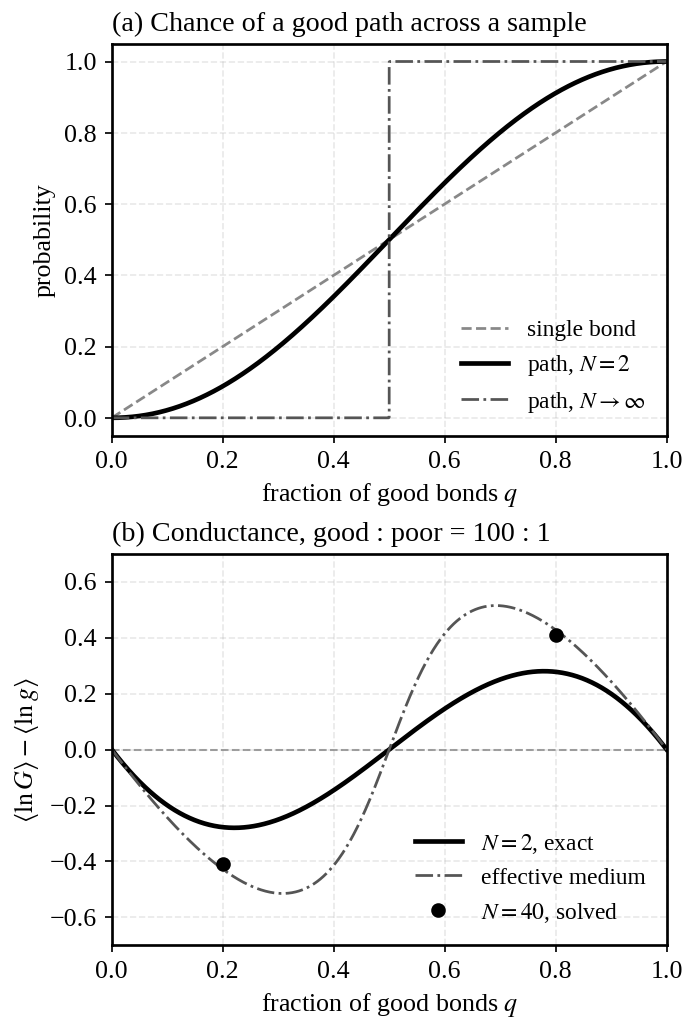

Each bond of a square network is good (conductance 100) with probability $q$, otherwise poor (1). $G$ is the conductance of a sample with $N$ rows of $N$ bonds, scaled so that identical bonds $g$ give $G=g$.

Can panel (a) predict panel (b)? Suppose $G=100$ whenever good bonds connect the electrodes, and $G=1$ otherwise. With path probability $P$, the departure in (b) would be $(P-q)\ln 100$: the gap between path curve and diagonal in (a), times 4.6.

| $q$ | $P$, $N=2$ (±0.01) | predicted, $N=2$ (±0.05) | read in (b), $N=2$ (±0.02) | predicted, $N\to\infty$ | effective medium in (b) (±0.02) |
|---|---|---|---|---|---|
| 0.2 | 0.09 | −0.51 | −0.28 | −0.92 | −0.43 |
| 0.4 | 0.34 | −0.28 | −0.15 | −1.84 | −0.41 |
| 0.6 | 0.66 | +0.28 | +0.15 | +1.84 | +0.41 |
| 0.8 | 0.91 | +0.51 | +0.28 | +0.92 | +0.43 |

For $N=2$ the prediction has the right sign and nearly the right shape, but is almost twice too large in every row. Connection matters, yet it isn't all or nothing: without a complete good path, good bonds still bridge part of the way; with one, poor bonds may still limit the current.

For large samples even the shape fails. From $q=0.2$ to 0.4 the prediction doubles, while the effective-medium reading hardly changes. Just below $q=0.5$ the step in (a) would demand −2.3, where the curve in (b) is approaching zero.

Adding back $\langle\ln g\rangle=q\ln 100$ shows why. At $q=0.4$, $\ln G\approx1.84-0.41=1.43$, so $G\approx4$: four times the all-poor value, although an infinite sample has no good path across it. Good clusters leave only short poor gaps to cross.

The effective-medium curve is an approximation. The solved $N=40$ points, at ±0.41, support it closely at $q=0.2$ and 0.8; the figure offers no such check at 0.4 or 0.6.